Two particles in a spatially symmetric state hop on a simple cubic lattice (amplitude $-t$, spacing $a$), with interaction energy $U$ on a shared site. For a pair at rest at the lowest free-pair energy, the shared-site amplitude is the incoming wave plus what scatters back:

$$\psi_0=1-\frac{U}{U_c}\psi_0,\qquad a_s=\frac{aU}{8\pi t}\,\psi_0 ,$$

where $a_s$ is the scattering length and $U_c>0$ is fixed by the lattice. Iteration gives the Born series, a geometric series whose first $n$ terms sum to

$$a_s^{(n)}=a_s\left[1-\left(-\frac{U}{U_c}\right)^n\right].$$

Without the incoming wave, $\psi_0=-(U/U_c)\psi_0$ allows $\psi_0\neq0$ only at $U=-U_c$. This is the binding threshold: below the continuum the returning wave is weaker, so a bound pair needs $|U|>U_c$.

At the opposite sign, $U=+U_c$, every even sum must therefore vanish and every odd sum must equal $2a_s$.

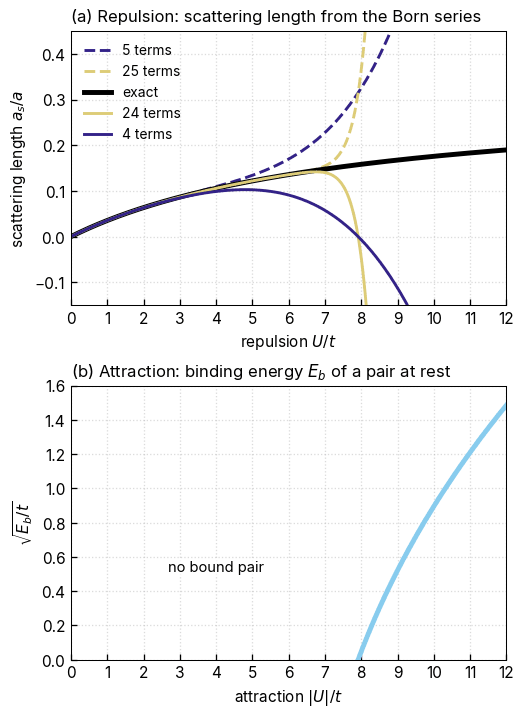

In (a), find where the solid coloured curves meet on the zero line, then go straight down to (b): there the light-blue curve leaves its axis. Directly above the meeting point, the dashed curves cross near $0.31$, twice the height of the black curve.

The black curve passes this repulsion smoothly. The series fails there because an equally strong attraction would begin to bind the pair.